\paragraph{What ``random, irreversible, without diffusion'' means.}
The adsorbed precursor is a hard disc of diameter $\sigma$. Its centre lies on an infinite straight line ($d=1$, a step edge) or on an infinite plane ($d=2$), which is empty at $t=0$. Adsorption attempts form a Poisson process, uniform in time and in the continuous position, with $k$ attempts per unit time and per unit length or area. An attempt succeeds if no adsorbed centre lies within $\sigma$ of it, and is otherwise discarded. An adsorbed disc neither moves nor leaves. Lengths are measured in units of $\sigma$, and the dose is
\begin{equation}
\tau=k\sigma^{d}t .
\label{eq:dose}
\end{equation}
The coverage $\theta$ is the covered fraction of the line or plane. It equals the number density of discs times $v_d$, with $v_1=1$ and $v_2=\pi/4$. Since $\theta$ cannot decrease and is bounded, it has a limit, the jamming coverage $\theta_J$. The quantity sought is the deficit $\Delta(\tau)=\theta_J-\theta(\tau)$.

\paragraph{Which unknown gives a closed equation on the line.}
Each disc covers a unit segment of the line. Let $P(x,\tau)$ be the probability that a given interval of length $x\ge1$ is wholly uncovered, so that $P(x,0)=1$. An attempt succeeds when the unit segment it needs is empty, hence
\begin{equation}
\frac{d\theta}{d\tau}=P(1,\tau).
\label{eq:rate}
\end{equation}
An empty interval is lost in two ways. The new segment may fall entirely inside it: the centre then has a range $x-1$, and each such attempt succeeds. Or the new segment may overhang one of the two ends by a length $y$ between $0$ and $1$: success then requires the longer interval $x+y$ to be empty. Adding the losses gives
\begin{equation}
\frac{\partial P(x,\tau)}{\partial\tau}=-(x-1)P(x,\tau)-2\int_0^1P(x+y,\tau)\,dy .
\label{eq:master}
\end{equation}
No argument smaller than $1$ occurs, so the equation is closed on $x\ge1$. No assumption about correlations between neighbouring gaps has been made.

\paragraph{Why an exponential in $x$ solves it.}
The trial form $P=F(\tau)\,e^{-(x-1)\tau}$ absorbs the first loss term, and a shift of $x$ by $y$ multiplies it by $e^{-y\tau}$. The factor containing $x$ therefore cancels from Eq.~\eqref{eq:master}, leaving
\begin{equation}
\frac{dF}{d\tau}=-2\,\frac{1-e^{-\tau}}{\tau}\,F,\qquad F(0)=1 .
\end{equation}
Separation of variables gives
\begin{equation}
F(\tau)=\exp\left[-2\int_0^\tau\frac{1-e^{-u}}{u}\,du\right].
\label{eq:F}
\end{equation}
There is no second bounded solution. The first term of Eq.~\eqref{eq:master} is a damping, so the difference of two solutions has a supremum $D$ over $x$ that obeys $D(\tau)\le2\int_0^\tau D(u)\,du$, and Gronwall's inequality forces $D=0$. Because $P(1,\tau)=F(\tau)$, Eq.~\eqref{eq:rate} yields
\begin{equation}
\theta(\tau)=\int_0^\tau F(u)\,du,\qquad
\Delta(\tau)=\int_\tau^\infty F(u)\,du .
\label{eq:theta}
\end{equation}
Quadrature of the first integral to infinity gives $\theta_J=0.74760$.

\paragraph{Where the power law enters.}
The integral in Eq.~\eqref{eq:F} grows logarithmically. With Euler's constant $\gamma$ and the exponential integral $E_1(\tau)=\int_\tau^\infty e^{-u}u^{-1}du$, the standard identity is
\begin{equation}
\int_0^\tau\frac{1-e^{-u}}{u}\,du=\gamma+\ln\tau+E_1(\tau).
\end{equation}
Exponentiating the logarithm produces a power:
\begin{equation}
F(\tau)=\frac{e^{-2\gamma}}{\tau^{2}}\,e^{-2E_1(\tau)} .
\label{eq:Ftail}
\end{equation}
The last factor is controlled by $0<1-e^{-2E_1(u)}<2E_1(u)<2e^{-u}/u$. Inserting these inequalities in Eq.~\eqref{eq:theta} gives
\begin{equation}
0<\frac{e^{-2\gamma}}{\tau}-\Delta(\tau)
<2e^{-2\gamma}\int_\tau^\infty\frac{e^{-u}}{u^{3}}\,du
<2e^{-2\gamma}\,\frac{e^{-\tau}}{\tau^{3}} .
\end{equation}
The result for the line, with its error bound, is thus
\begin{equation}
\theta_J-\theta(t)=\frac{e^{-2\gamma}}{k\sigma t}\,(1-\epsilon),\qquad
0<\epsilon<\frac{2e^{-\tau}}{\tau^{2}},
\label{eq:line}
\end{equation}
where $e^{-2\gamma}=0.3152$.

\paragraph{How exponential filling of each gap adds up to a power.}
Call a connected set of positions that can still accept a centre a target, and let $a$ be its length or area. Suppose that from some dose $\tau_c$ on the targets are isolated: each is removed by the first attempt that hits it and is unchanged by the filling of the others. By the Poisson premise a target survives a further dose $\tau'=\tau-\tau_c$ with probability $e^{-a\tau'}$. Let $N(a)$ be the number density of targets no larger than $a$ at $\tau_c$, with $N(0)=0$ and $N(\infty)$ finite. Each surviving target will take one disc, so
\begin{equation}
\Delta=v_d\int_0^\infty e^{-a\tau'}\,dN(a)
=v_d\int_0^\infty N(u/\tau')\,e^{-u}\,du .
\label{eq:sum}
\end{equation}
The second form follows by integration by parts and the substitution $u=a\tau'$.

If the targets have a smallest size $a_0>0$, the first form gives $\Delta\le v_dN(\infty)e^{-a_0\tau'}$. Discrete sites, each with a fixed capture size, belong to this case and saturate exponentially. Suppose instead that $N(a)\sim Ba^{\nu}$ as $a\to0$, with $B>0$ and $\nu>0$; the sign $\sim$ means that the ratio of the two sides tends to one. Then $N(a)/a^{\nu}$ is bounded, and dominated convergence allows the limit to be taken inside the second form. Since $\tau'/\tau\to1$,
\begin{equation}
\Delta\sim v_dB\,\tau^{-\nu}\int_0^\infty u^{\nu}e^{-u}\,du
=v_dB\,\Gamma(1+\nu)\,\tau^{-\nu}.
\label{eq:lemma}
\end{equation}
The exponent of the approach to jamming is therefore the exponent with which small targets are distributed.

\paragraph{Checking this count on the line.}
Let $G(h,\tau)\,dh$ be the number of gaps per unit length with uncovered length between $h$ and $h+dh$. An empty interval of length $x$ can be placed in a gap $h$ over a range $h-x$, so $P=\int_x^\infty(h-x)G\,dh$. Differentiating twice with respect to $x$ gives
\begin{equation}
G(h,\tau)=\tau^{2}F(\tau)\,e^{-(h-1)\tau},\qquad h>1 .
\end{equation}
A gap with $1<h<2$ takes one more disc and is an isolated target of size $a=h-1$. For $a<1$,
\begin{equation}
N(a)=\int_1^{1+a}G(h,\tau_c)\,dh=\tau_cF(\tau_c)\left(1-e^{-a\tau_c}\right).
\end{equation}
Hence $\nu=1$ and $B=\tau_c^2F(\tau_c)$. The gaps with $h\ge2$, omitted from this count, are a fraction $e^{-\tau_c}$ of those still open. As $\tau_c$ grows this fraction vanishes, and $B\to e^{-2\gamma}$ by Eq.~\eqref{eq:Ftail}. Equation~\eqref{eq:lemma} then reproduces both the exponent and the coefficient of Eq.~\eqref{eq:line}.

\paragraph{Why a target in the plane has an area quadratic in its clearance.}
Each adsorbed centre excludes new centres from a circle of radius $1$, twice the radius of the disc. Consider a target bounded by three such circles. Let their centres lie at the common distance $R=1+\ell$ from a point $O$ inside the target; $\ell$ is the clearance. The centres subtend at $O$ three angles $\phi_i<\pi$, whose sum is $2\pi$. By the law of cosines, a ray from $O$ at an angle $\psi$ to the direction of a centre meets that centre's circle at
\begin{equation}
r(\psi)=R\cos\psi-\sqrt{1-R^{2}\sin^{2}\psi}=\frac{\ell}{\cos\psi}+O(\ell^{2}).
\end{equation}
The bisector of each angle $\phi_i$ splits its sector into two mirror halves, each of area $\frac12\int_0^{\phi_i/2}r^2\,d\psi$. Summing over the sectors gives
\begin{equation}
a=c\,\ell^{2}+O(\ell^{3}),\qquad c=\sum_{i=1}^{3}\tan\frac{\phi_i}{2}.
\label{eq:area}
\end{equation}
The tangent is convex between $0$ and $\pi/2$, so the shape factor obeys $c\ge3\sqrt3$, with equality for three equal angles.

\paragraph{The additional premises behind the exponent $1/2$.}
Three premises are added for the plane. First, the targets are isolated from some $\tau_c$ on. Second, as $a\to0$, $N(a)$ is asymptotically the count of three-sided targets with areas $c\ell^2$. Third, their number per unit area, $n(\ell,c)\,d\ell\,dc$, has a density that is continuous at $\ell=0$, is bounded by an integrable function of $c$, and satisfies $\int n(0,c)\,dc>0$. The third premise says that vanishing clearance is neither favoured nor avoided.

A target of shape $c$ is smaller than $a$ when $\ell<\sqrt{a/c}$. Therefore
\begin{equation}
N(a)\sim\int dc\int_0^{\sqrt{a/c}}n(\ell,c)\,d\ell\sim B\,a^{1/2},\qquad
B=\int\frac{n(0,c)}{\sqrt c}\,dc ,
\end{equation}
and $B$ is finite because $c\ge3\sqrt3$. Putting $\nu=1/2$, $\Gamma(3/2)=\sqrt\pi/2$ and $v_2=\pi/4$ in Eq.~\eqref{eq:lemma}, with $\tau=k\sigma^2t$, gives
\begin{equation}
\theta_J-\theta(t)\sim\frac{\pi^{3/2}B}{8\,\sigma\sqrt{k}}\;t^{-1/2}.
\label{eq:plane}
\end{equation}
Here $\theta_J$ is the jamming coverage of the plane. Equation~\eqref{eq:plane} holds under the three added premises, whereas Eq.~\eqref{eq:line} follows from the adsorption rules alone. At long times, doubling the exposure divides the deficit by $2$ on the line and by $\sqrt2$ in the plane.

\paragraph{Numbers for a bulky zirconium amide at a step edge.}
Take $\mathrm{Zr[N(CH_3)(C_2H_5)]_4}$, of mass $m=323.6$ amu, as an ideal gas at a partial pressure $p=1$ Pa and a temperature $T=500$ K. The model has inert terraces and three assumed parameters: a disc diameter $\sigma=0.9$ nm, a capture strip of width $w=0.3$ nm along the step, and a probability $s=0.01$ that an impact in this strip becomes an attempt on the step line. The following results belong to this model. The Hertz--Knudsen flux gives
\begin{equation}
k=\frac{s\,w\,p}{\sqrt{2\pi m k_BT}},
\end{equation}
with $k_B$ the Boltzmann constant. This is 19.7 attempts per nanometre per second, so unit dose takes $1/(k\sigma)=56.5$ ms.

Let each adsorbed molecule leave one Zr atom when the co-reactant removes its ligands. The growth in one cycle on the initially empty step is then $\theta/\sigma$ atoms per unit length, with the limit 0.831 per nm. By Eq.~\eqref{eq:theta}, a pulse of 0.5 s deposits 0.791 atoms per nm, and a pulse twice as long deposits 0.811 per nm, a gain of 2.5\%.

By Eq.~\eqref{eq:line} with $\epsilon$ dropped, reaching a fraction $f$ of $\theta_J$ takes the time $t_f$ below. For comparison, a site-limited model with the same initial rate and the same final coverage obeys $d\theta/d\tau=1-\theta/\theta_J$. Its solution $\theta=\theta_J(1-e^{-\tau/\theta_J})$ gives the time $t_f^{\mathrm{site}}$:
\begin{equation}
t_f=\frac{e^{-2\gamma}}{k\sigma\,\theta_J(1-f)},\qquad
t_f^{\mathrm{site}}=\frac{\theta_J}{k\sigma}\ln\frac{1}{1-f}.
\end{equation}
\begin{center}
\begin{tabular}{ccc}
$f$ & $t_f$ (s) & $t_f^{\mathrm{site}}$ (s)\\
\hline
0.9 & 0.238 & 0.0973\\
0.99 & 2.38 & 0.195\\
0.999 & 23.8 & 0.292
\end{tabular}
\end{center}
The bound on $\epsilon$ is 0.17\% in the first row and smaller in the other two. Each further tenfold reduction of the deficit adds 0.0973 s to the site-limited pulse, but multiplies the pulse for random adsorption along the step by ten.

The plot below shows the origin of this difference: it compares the adsorption rate $d\theta/d\tau=F(\tau)$ on the line with the site-limited rate $e^{-\tau/\theta_J}$, which has the same initial value and the same integral $\theta_J$. The rate of random adsorption falls faster at first, but then joins the asymptote $e^{-2\gamma}/\tau^{2}$, whose integral from $\tau$ to infinity gives the $1/\tau$ deficit. At the marked dose $\tau=8.84$, reached by the pulse of 0.5 s, the site-limited rate has already dropped far below this tail.

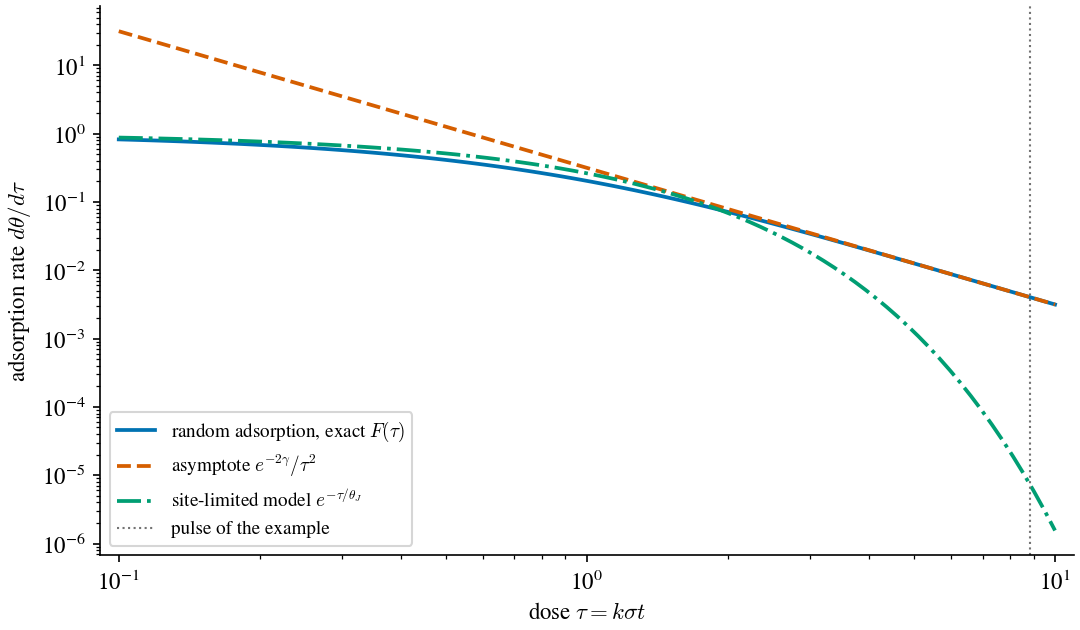

